Ran the rates for an electron hopping from a metal onto a molecule, at 300 K with classical vibrations and weak tunnelling. The metal is a model: a flat band with a sharp bottom, a depth $D$ below the Fermi level and moving with it. $\Delta$ is the height of the Fermi level above the molecule's relaxed level, and $\Gamma$ is the ceiling on the filling rate $k_{in}$. With a bottomless band, raising $\Delta$ takes the rate to that ceiling and it stays there. With a bottom at finite depth the rate dies again. Why should more driving energy stop the transfer?

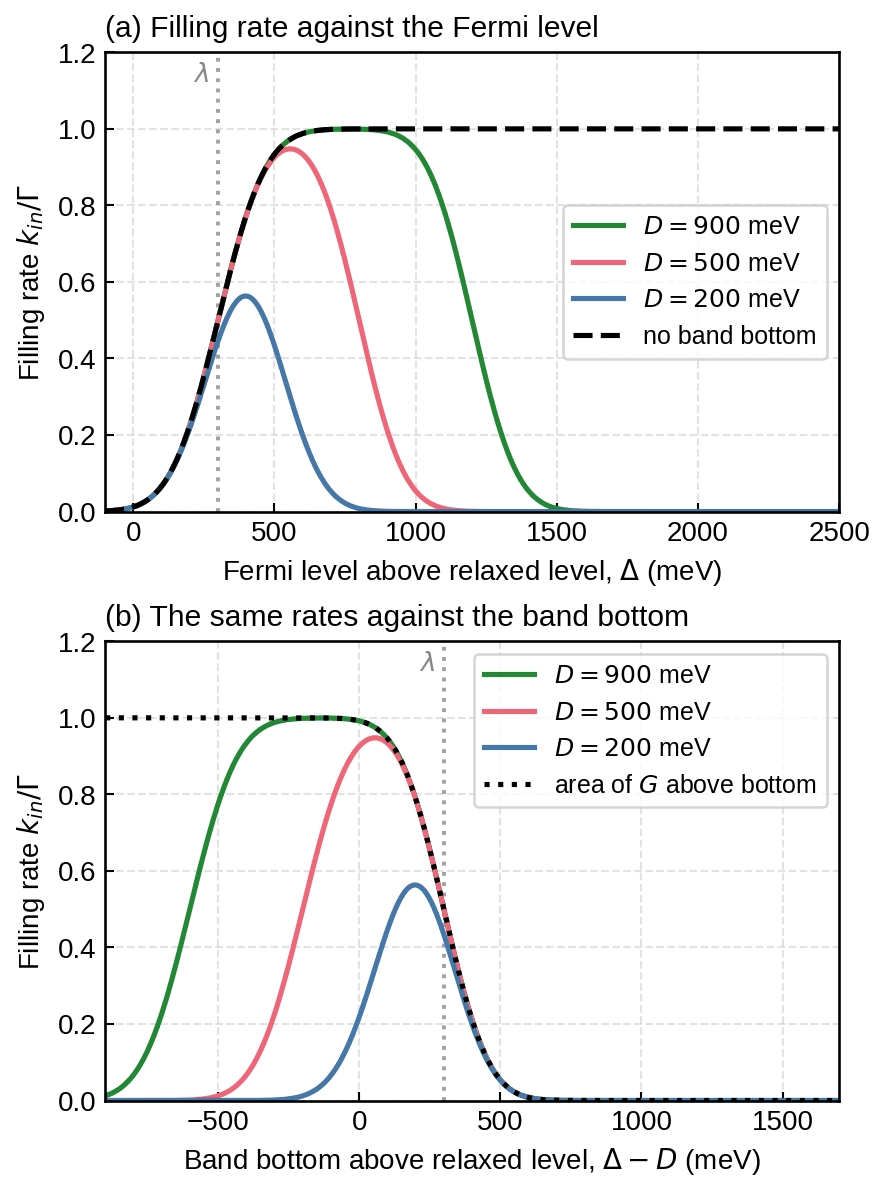

In (a) the coloured curves share their rise and then fall at different places. In (b), plotted against the position of the band bottom, the falls come together and the rises split up. So the Fermi level controls the start of the transfer, and the bottom controls its end.

My explanation: an arriving electron must hand its energy above the relaxed level to the vibrations. They accept amounts spread over a bell $G$, centred on the reorganization energy $\lambda$ = 300 meV. Electrons at the Fermi level may be far too high to fit, but deeper ones can replace them as long as the band has any at the right energy. The rate is then the area of $G$ covered by occupied states. It vanishes once even the lowest electrons are too high.

Quick test on the blue curve, using only the two black ones. Take $\Delta$ = 400 meV.

- Dashed curve in (a), at 400: about 0.77. This is the rate if the band had no bottom.
- The bottom now sits at 400 − 200 = 200 meV. Dotted curve in (b), at 200: about 0.79, so 1 − 0.79 = 0.21 of the bell lies below the band.
- Prediction: 0.77 − 0.21 = 0.56.

Back to blue in (a) at 400: that is its summit, and the height agrees. The subtraction treats the states near the bottom as full, which is safe, since 200 meV is nearly eight times $k_BT$.

So blue's low peak needs no weaker coupling. The filled part of its band, from the bottom to the Fermi level, is simply too narrow to cover the bell, wherever it is placed. Empty states higher up have no electrons to give.

This also gives a way to read the depth $D$. If the filled part is much wider than the bell, the rate passes $\Gamma/2$ once when the Fermi level crosses $\lambda$ and again when the bottom does. The distance between the two crossings should be $D$, whatever $\lambda$ is. Checked with a ruler along 0.5 in (a): works for green, works for salmon. For blue the crossings are much closer together than 200 meV, because one edge is already cutting into the bell before the other has cleared it.

The plateau, then, is a relay: as the upper electrons drop out, lower ones take over. Putting the bottom 100 meV deeper keeps the relay going for another 100 meV of $\Delta$.